# Void volume and resistance saturation in a copper line with a cobalt liner

**Conventions.** A straight copper line of cross-section $A$ runs from the cathode end $x=0$ to the anode end $x=L$. Electrons flow towards $+x$; $j>0$ is the magnitude of the current density in the copper and $e>0$ the elementary charge. The electromigration force on an atom is $Z^*e\rho j$ towards $+x$, with $Z^*>0$ and $\rho$ the copper resistivity. The hydrostatic stress $\sigma$ is positive in tension. $\Omega$ is the unstressed atomic volume, $D$ the atomic diffusivity and $T$ the temperature; all three are uniform and constant, as are $\rho$ and $j$.

**Premises.** The line is initially unstressed. A void of zero initial volume sits at $x=0$ from $t=0$ on, and its surface keeps $\sigma(0,t)=0$; capillarity is left out. No atoms pass $x=L$. Strains are small, and the void length is small compared with $L$, so the boundary stays at $x=0$ in the equations.

## Problem 1: From added atoms to a stress equation

The surroundings of the copper are rigid, so its total strain is zero in all three directions. Let $\delta(x,t)$ be the fractional excess of atoms over the unstressed filling. Added atoms would expand a free lattice isotropically by the volume fraction $\delta$.

(a) Find the modulus $B$ in $\sigma=-B\delta$ for a cubic crystal with elastic constants $C_{11}$ and $C_{12}$.

(b) Derive the equation for $\sigma(x,t)$.

### Solution

(a) The free expansion would be $\delta/3$ along each axis. Zero total strain requires an elastic strain $-\delta/3$ along each axis, without shear. Hooke's law for the cubic crystal gives the same normal stress on each axis:

$$\sigma=(C_{11}+2C_{12})\left(-\frac{\delta}{3}\right),\qquad B=\frac{C_{11}+2C_{12}}{3}.$$

An isotropic strain has the same components in every rotated frame, so the result does not depend on grain orientation.

(b) The chemical potential of an atom is $\mu=\mu_0-\Omega\sigma$. To lowest order in $\delta$ the atomic concentration in the flux is $1/\Omega$. The Nernst–Einstein mobility $D/(k_BT)$ then gives the flux towards $+x$:

$$J=\frac{D}{\Omega k_BT}\left(\Omega\frac{\partial\sigma}{\partial x}+Z^*e\rho j\right).$$

Atom conservation reads $\Omega^{-1}\,\partial\delta/\partial t=-\partial J/\partial x$. With $\delta=-\sigma/B$ this becomes

$$\frac{\partial\sigma}{\partial t}=\kappa\frac{\partial}{\partial x}\left(\frac{\partial\sigma}{\partial x}+G\right),\qquad \kappa=\frac{DB\Omega}{k_BT},\qquad G=\frac{Z^*e\rho j}{\Omega}.$$

The boundary conditions are $\sigma(0,t)=0$ at the void and $\partial\sigma/\partial x=-G$ at $x=L$, where the flux vanishes. The initial condition is $\sigma(x,0)=0$.

## Problem 2: The saturated void

Find the stress profile and the void volume $V_s$ in the steady state.

### Solution

In the steady state $J$ is independent of $x$. It vanishes at $x=L$, hence everywhere, so $\partial\sigma/\partial x=-G$. With $\sigma(0)=0$,

$$\sigma_s(x)=-Gx.$$

The line is in compression, because it holds the atoms that have left the void. Their number is $(A/\Omega)\int_0^L\delta\,dx$. Each of them left a stress-free volume $\Omega$ behind, so at any time

$$V(t)=A\int_0^L\delta\,dx=-\frac{A}{B}\int_0^L\sigma(x,t)\,dx.$$

Inserting $\sigma_s$ gives

$$V_s=\frac{AGL^2}{2B}=\frac{AZ^*e\rho jL^2}{2B\Omega}.$$

The saturated volume contains neither $D$ nor an explicit $T$. These enter the time scale through $\kappa$.

## Problem 3: Growth of the void

Find $V(t)$ for all $t\ge0$.

### Solution

Let $u=\sigma+Gx$ be the departure from the steady profile. It obeys

$$\frac{\partial u}{\partial t}=\kappa\frac{\partial^2u}{\partial x^2},\qquad u(0,t)=0,\qquad \left.\frac{\partial u}{\partial x}\right|_{L}=0,\qquad u(x,0)=Gx.$$

The spatial modes that meet both boundary conditions are $\sin(q_nx)$ with $\cos(q_nL)=0$, that is

$$q_n=\frac{(2n+1)\pi}{2L},\qquad n=0,1,2,\dots$$

Each mode decays as $\exp(-\kappa q_n^2t)$. The modes are orthogonal on $[0,L]$ and have squared norm $L/2$. The coefficients of the initial profile follow by integration by parts, with $\cos(q_nL)=0$ and $\sin(q_nL)=(-1)^n$:

$$c_n=\frac{2}{L}\int_0^LGx\sin(q_nx)\,dx=\frac{2G(-1)^n}{Lq_n^2}=\frac{8GL(-1)^n}{(2n+1)^2\pi^2}.$$

Since $\sum|c_n|$ converges, the series for $u$ can be integrated term by term. With $\int_0^L\sin(q_nx)\,dx=1/q_n$,

$$\int_0^Lu\,dx=\frac{16GL^2}{\pi^3}\sum_{n=0}^\infty\frac{(-1)^n}{(2n+1)^3}e^{-\kappa q_n^2t}.$$

The void volume is $V=(A/B)\left(GL^2/2-\int_0^Lu\,dx\right)$. Division by $V_s=AGL^2/(2B)$ yields

$$\boxed{\frac{V(t)}{V_s}=f(\tau)=1-\frac{32}{\pi^3}\sum_{n=0}^\infty\frac{(-1)^n}{(2n+1)^3}\exp\left[-\frac{(2n+1)^2\pi^2\tau}{4}\right],\qquad\tau=\frac{\kappa t}{L^2}.}$$

At $t=0$ the sum is $\sum(-1)^n/(2n+1)^3=\pi^3/32$, so $V(0)=0$. As $t\to\infty$ every exponential vanishes and $V\to V_s$.

## Problem 4: Early growth and approach to saturation

(a) Find the initial growth rate of the void.

(b) Show that $V$ rises steadily and stays below $V_s$ at every finite time.

(c) Find a time by which the fraction $\varphi$ of $V_s$ has been reached, using the slowest mode.

### Solution

(a) The void gains the volume $\Omega$ with each atom that crosses $x=0$ into the line:

$$\frac{dV}{dt}=A\Omega J(0,t)=\frac{A\kappa}{B}\left.\frac{\partial u}{\partial x}\right|_{0}.$$

For $t>0$ the modes give

$$\left.\frac{\partial u}{\partial x}\right|_{0}=\sum_n c_nq_ne^{-\kappa q_n^2t}=\frac{4G}{\pi}\sum_{n=0}^\infty\frac{(-1)^n}{2n+1}e^{-\kappa q_n^2t}.$$

By Abel's test the sum tends to $\sum(-1)^n/(2n+1)=\pi/4$ as $t\to0^+$, so the gradient tends to $G$. Hence

$$\left.\frac{dV}{dt}\right|_{0^+}=\frac{A\kappa G}{B}=A\,\frac{DZ^*e\rho j}{k_BT}.$$

The modulus and the line length cancel: at first the void edge moves at the drift velocity of the atoms. In scaled form, $f'(0^+)=2$.

(b) For $t>0$ the series for $dV/dt$ alternates, its terms decrease in magnitude, and its first term is positive. Its sum is therefore positive, and $V$ rises. The same argument applied to the series for $1-f$ gives $1-f>0$, so $V<V_s$.

(c) An alternating series with decreasing terms and a positive first term is smaller than that first term:

$$1-f(\tau)<\frac{32}{\pi^3}e^{-\pi^2\tau/4}\qquad(\tau>0).$$

Setting the right-hand side equal to $1-\varphi$ gives

$$t_\varphi=\frac{4L^2}{\pi^2\kappa}\ln\frac{32}{\pi^3(1-\varphi)},$$

valid when the logarithm is positive. By this time the volume has passed $\varphi V_s$.

## Problem 5: Resistance with a conducting liner

The void is a slab that fills the copper cross-section over the length $\ell=V/A$. A continuous liner of resistivity $\rho_s$ and cross-section $A_s$ carries the whole current past it. The total current is constant, the liner stays intact, and the extra resistance of current transfer at the slab ends is left out. Find the saturated relative resistance increase

(a) when the liner current in the intact part of the line is left out,

(b) when copper and liner conduct in parallel in the intact part.

(c) For case (b), find the largest product $jL$ for which the increase never reaches a failure limit $r_f$.

### Solution

Let $r=\rho/A$ and $r_s=\rho_s/A_s$ be the resistances per length of copper and liner. If the intact line has the resistance $r_i$ per length, then $R=r_iL$ before void growth, and the slab replaces $r_i\ell$ by $r_s\ell$:

$$\frac{\Delta R}{R}=\frac{\ell}{L}\left(\frac{r_s}{r_i}-1\right).$$

From Problem 2 the saturated length obeys

$$\frac{\ell_s}{L}=\frac{V_s}{AL}=\frac{Z^*e\rho jL}{2B\Omega}.$$

(a) Here $r_i=r$, and

$$\boxed{\frac{\Delta R_{\rm sat}}{R}=\frac{Z^*e\rho}{2\Omega}\,\frac{jL}{B}\left(\frac{\rho_sA}{\rho A_s}-1\right).}$$

(b) Here $r_i=rr_s/(r+r_s)$, so $r_s/r_i-1=(r+r_s)/r-1=r_s/r$, and

$$\boxed{\frac{\Delta R_{\rm sat}}{R}=\frac{Z^*e\rho}{2\Omega}\,\frac{jL}{B}\,\frac{\rho_sA}{\rho A_s}.}$$

The term $-1$ has gone, because the reference resistance $R$ now includes the liner. The two relative increases differ by $\ell_s/L$. In both cases $\Delta R(t)=f(\tau)\,\Delta R_{\rm sat}$, since $\ell$ is proportional to $V$.

(c) Because $f<1$ at every finite time, the limit is never reached if $\Delta R_{\rm sat}/R\le r_f$. Solving result (b) for $jL$ gives

$$jL\le(jL)_c=\frac{2B\Omega r_f}{Z^*e\rho_s}\,\frac{A_s}{A}.$$

The copper resistivity cancels: it raises the void length and lowers the relative weight of the liner resistance by the same factor.

## Problem 6: A trench of 30 nm width

A copper line with a cobalt liner fills a trench of width 30 nm and height 60 nm. The liner is 2 nm thick and covers both side walls and the bottom. The line is 50 µm long and carries $j=$ 10⁶ A/cm² in the copper at 600 K. The failure limit is $r_f=$ 0.1.

The elastic constants of copper are $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (compiled room-temperature values, Blaschke); the model keeps them at the operating temperature. The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| copper resistivity $\rho$ | 5 × 10⁻⁸ Ω m |
| liner resistivity $\rho_s$ | 5 × 10⁻⁷ Ω m |
| effective charge number $Z^*$ | 1 |
| atomic volume $\Omega$ | 0.012 nm³ |
| diffusivity $D$ | 10⁻¹⁶ m²/s |

Find the saturated void, the saturated resistance increase and the time to reach the fraction $\varphi=$ 0.9 of saturation. Does the line reach the failure limit?

### Solution

**Geometry.** The copper is narrower than the trench by two liner thicknesses and lower by one. This gives $A=$ 1508 nm², and the rest of the trench is liner, $A_s=$ 292 nm². The ratio of resistances per length is $\rho_sA/(\rho A_s)=$ 51.6.

**Stress.** Problem 1 gives $B=$ 136.9 GPa. The steady stress at the anode end is $-GL=$ −334 MPa.

**Void.** Problem 2 gives $V_s=$ 9.19 × 10⁴ nm³, a slab of length $\ell_s=$ 61.0 nm. Its share of the line length is $\ell_s/L=$ 0.00122. This is below one hundredth, as is the largest strain magnitude $GL/B$, in accord with the premises of a short void and small strain.

**Resistance.** The saturated relative increase is 0.0617 with the liner current in the intact part left out, and 0.0630 with copper and liner in parallel. The second value matches the described line, whose liner conducts along its full length.

**Time.** The diffusivity of stress is $\kappa=$ 1.98 × 10⁻¹⁴ m²/s, and the time scale is $L^2/\kappa=$ 1.26 × 10⁵ s. The time from Problem 4(c) is $t_\varphi=$ 1.19 × 10⁵ s. The full series gives the following course, with the resistance for parallel conduction:

| $\tau=\kappa t/L^2$ | $t$ (s) | $V/V_s$ | $\Delta R/R$ |
|---|---|---|---|
| 1/4 | 3.15 × 10⁴ | 0.443 | 0.0279 |
| 1/2 | 6.30 × 10⁴ | 0.699 | 0.0440 |
| 1 | 1.26 × 10⁵ | 0.912 | 0.0574 |
| 2 | 2.52 × 10⁵ | 0.993 | 0.0625 |

**Failure limit.** The critical product is $(jL)_c=$ 7940 A/cm, while the line has $jL=$ 5000 A/cm. The product lies below the critical one, so the void saturates before the resistance reaches the limit. Within this model and its assumed parameters, the line does not fail by this criterion.

Only the curve for $j=$ 2 × 10⁶ A/cm² crosses the failure limit $r_f$. The plot shows $\Delta R/R$ against time for parallel conduction at three current densities, with $L=$ 50 µm, $T=$ 600 K and all other parameters of this problem held fixed. At the critical product the increase approaches the limit from below, while at the line's own $j=$ 10⁶ A/cm² it levels off clearly beneath it.

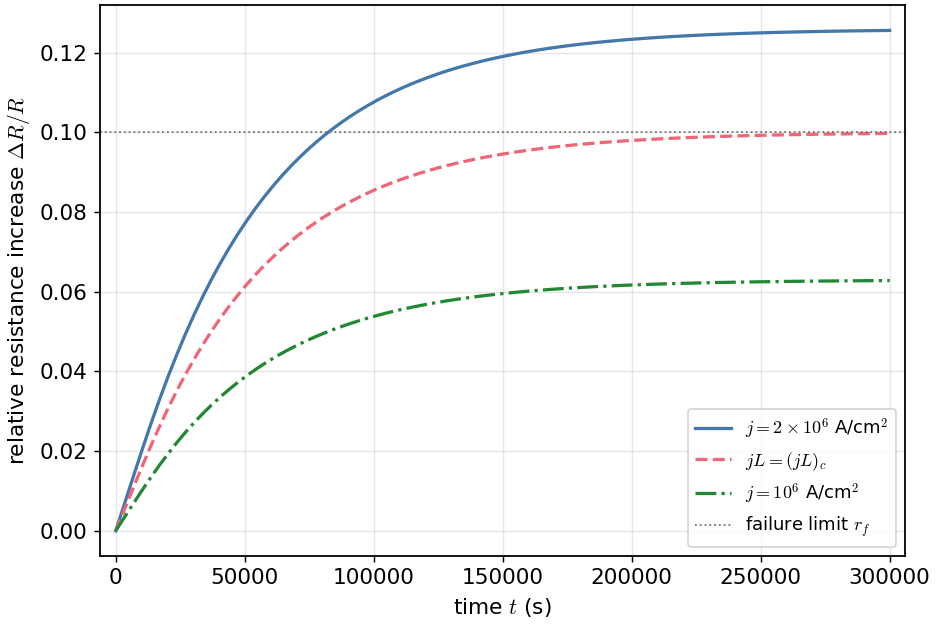

